\section*{Reading a transition strength from distant pair energies}

\subsection*{1. The model}

Two Si--H bond orbitals, $i$ and $j$, sit at opposite edges of a model hydrogen-terminated silicon cluster. Each holds two electrons. Orbitals are real, and Hartree atomic units are used throughout: lengths in bohr, energies in hartree.

The virtual orbitals $a$ share a ball of radius $r_1$ with $i$; the virtuals $b$ share a ball of radius $r_2$ with $j$. The balls are disjoint, and their centres are separated by $R\mathbf n$, where $\mathbf n$ is a unit vector pointing from the first to the second. Excitations stay within their own ball.

With atomic-orbital overlap matrix $S$ and coefficient matrices $X$ (occupied) and $Y$ (virtual), orthogonality reads $X^{T}SY=0$. The product $\rho_{ia}=\phi_i\phi_a$ therefore has zero total charge.

\textbf{Predict.} How does each zero charge change the decay of a Coulomb integral?

Let $\mathbf u$ and $\mathbf v$ be positions relative to the two centres. The terms needed from the Taylor expansion of $1/|R\mathbf n+\mathbf v-\mathbf u|$ are
\begin{equation}
\frac1R,\qquad \frac{\mathbf u\cdot\mathbf n}{R^2},\qquad
\frac{\mathbf u\cdot\mathbf v-3(\mathbf u\cdot\mathbf n)(\mathbf v\cdot\mathbf n)}{R^3}.
\end{equation}
Let $\mathbf d_{ia}=\int\mathbf u\,\rho_{ia}\,d^3u$, and define $\mathbf d_{jb}$ likewise. For atomic-orbital products $\mu\nu$ in the first ball and $\lambda\sigma$ in the second, the leading terms, where their coefficients are nonzero, are
\begin{align}
(\mu\nu|\lambda\sigma)&\to \frac{S_{\mu\nu}S_{\lambda\sigma}}{R},\qquad
(ia|\lambda\sigma)\to\frac{(\mathbf d_{ia}\cdot\mathbf n)S_{\lambda\sigma}}{R^2},\\
(ia|jb)&\to\frac{\mathbf d_{ia}\cdot\mathbf d_{jb}-3(\mathbf d_{ia}\cdot\mathbf n)(\mathbf d_{jb}\cdot\mathbf n)}{R^3}.
\end{align}
Each occupied--virtual product thus costs one power of $R$.

\subsection*{2. From integral to pair energy}

\textbf{Predict.} How many spin combinations contribute when both bonds are excited?

Each bond can excite an electron of either spin, which gives four combinations. Exchange integrals $(ib|ja)$ vanish because $\phi_i\phi_b=0$ for disjoint balls. Set off-diagonal Fock elements to zero and write $D_{ab}=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j>0$. Second-order perturbation theory then gives, with the pair counted once,
\begin{equation}
E=-4\sum_{ab}\frac{(ia|jb)^2}{D_{ab}}.
\end{equation}
Now rotate the two sets of orbitals independently and uniformly about their centres. Averaging a dipole's components gives $\langle d_kd_l\rangle=|\mathbf d|^2\delta_{kl}/3$. The tensor $\mathbf 1-3\mathbf n\mathbf n^{T}$ has eigenvalues $1,1,-2$, whose squares sum to 6. The averaged squared integral is therefore $\frac69|\mathbf d_{ia}|^2|\mathbf d_{jb}|^2/R^6$, and
\begin{equation}
\langle E\rangle=-\frac{C_6}{R^6},\qquad
C_6=\frac83\sum_{ab}\frac{|\mathbf d_{ia}|^2|\mathbf d_{jb}|^2}{D_{ab}}.
\end{equation}
For equivalent bonds and a common denominator $D$, define the transition strength $s=\sum_a|\mathbf d_{ia}|^2$. Then
\begin{equation}
C_6=\frac{8s^2}{3D},\qquad s=\sqrt{\frac{3C_6D}{8}}.
\end{equation}

\subsection*{3. The data}

These values are made up for the exercise and rounded. They represent orientation-averaged pair energies from a series of clusters, with $w=-\langle E\rangle$.

\begin{center}
\begin{tabular}{cc}
$R$ (bohr) & $w$ ($10^{-9}$ hartree)\\ \hline
20 & 317\\
25 & 80.9\\
32 & 18.9\\
40 & 4.82
\end{tabular}
\end{center}

Each $w$ has an independent relative standard error $\epsilon=0.02$, rounding included. All distances share one relative scale error with standard deviation $\sigma_\eta=0.003$. The common denominator is $D=1.3$ hartree, with relative standard error $\sigma_D=0.03$. The three error sources are independent and are carried to first order.

\subsection*{4. First unknown: the power}

\textbf{Predict.} If one of the two products carried a charge, what power would the energy show?

The integral would fall as $R^{-2}$ and its square as $R^{-4}$. To let the data decide, fit $w=CR^{-p}$. With $x_k=\ln R_k$, $y_k=\ln w_k$, means $\bar x,\bar y$ and $Q=\sum_k(x_k-\bar x)^2$, least squares gives
\begin{equation}
p=-\frac1Q\sum_k(x_k-\bar x)y_k,\qquad
\sigma_p=\frac{\epsilon}{\sqrt Q}.
\end{equation}
The error follows because $y_k$ has standard error $\epsilon$ and the squared weights sum to $1/Q$. A common distance scale shifts every $x_k$ equally and leaves $p$ unchanged.

The result is $p=6.02$ with $\sigma_p=0.038$. It agrees with 6 within two standard errors and lies more than ten above 4. The data support two chargeless products.

\subsection*{5. Second unknown: the coefficient}

\textbf{Predict.} Should $p$ stay free while $C$ is determined?

With $p$ free, $\ln C=\bar y+p\bar x$. The errors of $\bar y$ and $p$ are uncorrelated because the weights $x_k-\bar x$ sum to zero. For $N=4$ energies, their errors contribute
\begin{equation}
\sigma_{\ln C}^{\rm free}=\epsilon\sqrt{\frac1N+\frac{\bar x^2}{Q}}=0.129.
\end{equation}
The free fit extrapolates to $R=1$ bohr, where $\ln R=0$. Fixing $p=6$ from the model removes the slope error from that extrapolation:
\begin{equation}
\ln C_6=\frac1N\sum_k(y_k+6x_k),\qquad
\sigma_{\ln C_6}^{\rm energy}=\frac{\epsilon}{\sqrt N}=0.0100.
\end{equation}
The energy contribution to the error falls by a factor of 12.9.

The distance scale now matters. Replacing every $R_k$ by $R_k(1+\eta)$ multiplies $C_6$ by $(1+\eta)^6$, so
\begin{equation}
\sigma_{\ln C_6}=\sqrt{\frac{\epsilon^2}{N}+36\sigma_\eta^2}.
\end{equation}
Hence $C_6=20.0$ hartree bohr$^6$, with standard error 0.41 in the same unit.

\subsection*{6. Third unknown: the transition strength}

\textbf{Predict.} Does taking the square root enlarge or reduce a relative error?

It halves it, since $\ln s=\frac12(\ln C_6+\ln D)+\text{constant}$. Therefore
\begin{equation}
\frac{\sigma_s}{s}=\frac12\sqrt{\frac{\epsilon^2}{N}+36\sigma_\eta^2+\sigma_D^2},
\end{equation}
and the inferred strength is $s=3.12$ bohr$^2$ with standard error 0.057 bohr$^2$.

\textbf{Predict.} What remains if the energies are repeated without limit, with fresh independent errors?

The first term vanishes. The relative error of $s$ falls from 0.0182 to 0.0175, because the distance scale and $D$ are unchanged. Of the three terms, the one from $D$ is the largest.

\subsection*{7. Why a screening bound is not the fitted law}

Zero charge permits subtracting from the Coulomb kernel any term that depends on $\mathbf u$ alone or on $\mathbf v$ alone. With $f(\mathbf r)=1/|\mathbf r|$ and $\mathbf R=R\mathbf n$, the kernel becomes
\begin{equation}
\begin{aligned}
&f(\mathbf R+\mathbf v-\mathbf u)-f(\mathbf R+\mathbf v)-f(\mathbf R-\mathbf u)+f(\mathbf R)\\
&\quad=-\int_0^1\!\!\int_0^1\mathbf u^{T}[\nabla\nabla f](\mathbf R+t\mathbf v-\tau\mathbf u)\,\mathbf v\,d\tau\,dt.
\end{aligned}
\end{equation}
The Hessian of $1/r$ has eigenvalues $2/r^3,-1/r^3,-1/r^3$, and its argument has length at least $R-r_1-r_2$. With $M_{ia}=\int|\mathbf u||\rho_{ia}|\,d^3u$ and $M_{jb}$ defined likewise,
\begin{equation}
|(ia|jb)|\le\frac{2M_{ia}M_{jb}}{(R-r_1-r_2)^3}.
\end{equation}

\textbf{Predict.} Would the square of this bound show the power 6 at finite $R$?

Its local power is
\begin{equation}
-\frac{d\ln (R-r_1-r_2)^{-6}}{d\ln R}=\frac{6R}{R-r_1-r_2}>6.
\end{equation}
For assumed radii $r_1=r_2=3$ bohr, this equals 7.62 at the geometric mean of the four distances. The fitted $p$ lies more than ten standard errors below that value. The shifted distance therefore belongs in the bound, while $C_6$ and $s$ follow from the unshifted $R$.

The pair energy $w$ is plotted against $R$ on logarithmic axes, with the data as points and $C_6/R^6$ drawn for the fitted $C_6=20.0$ hartree bohr$^6$. The two other curves, the $R^{-4}$ law and the shape of the squared bound for $r_1=r_2=3$ bohr, are scaled to meet it at the geometric mean distance, 28.3 bohr. The points follow $C_6/R^6$, while the $R^{-4}$ law is too shallow and the squared bound too steep.

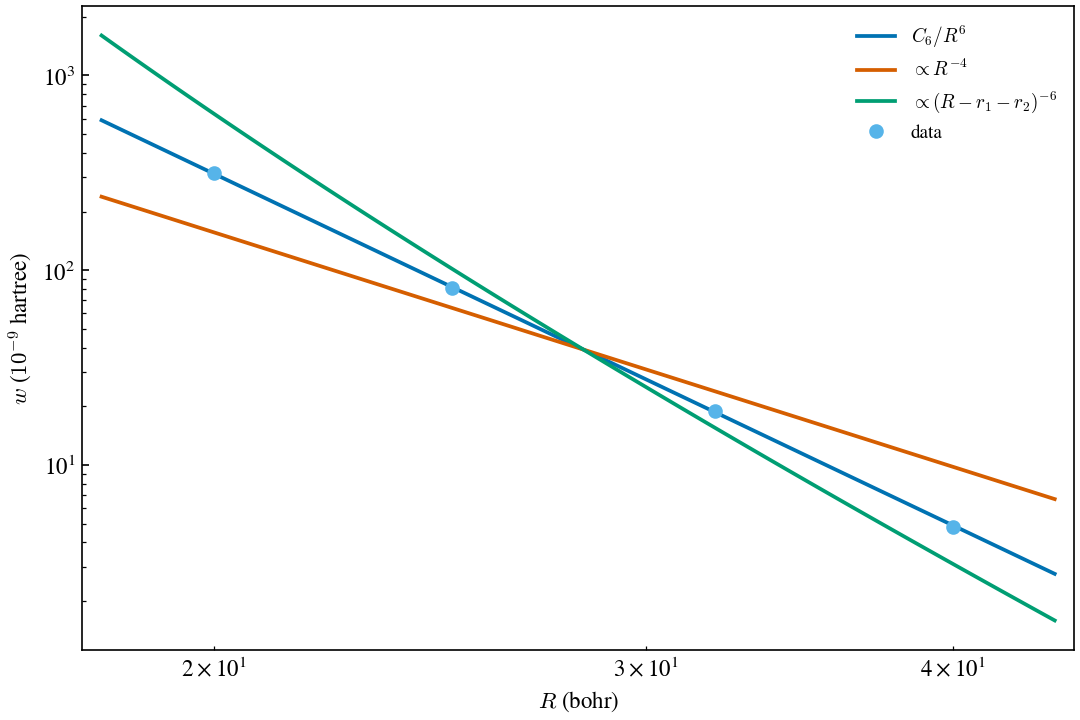

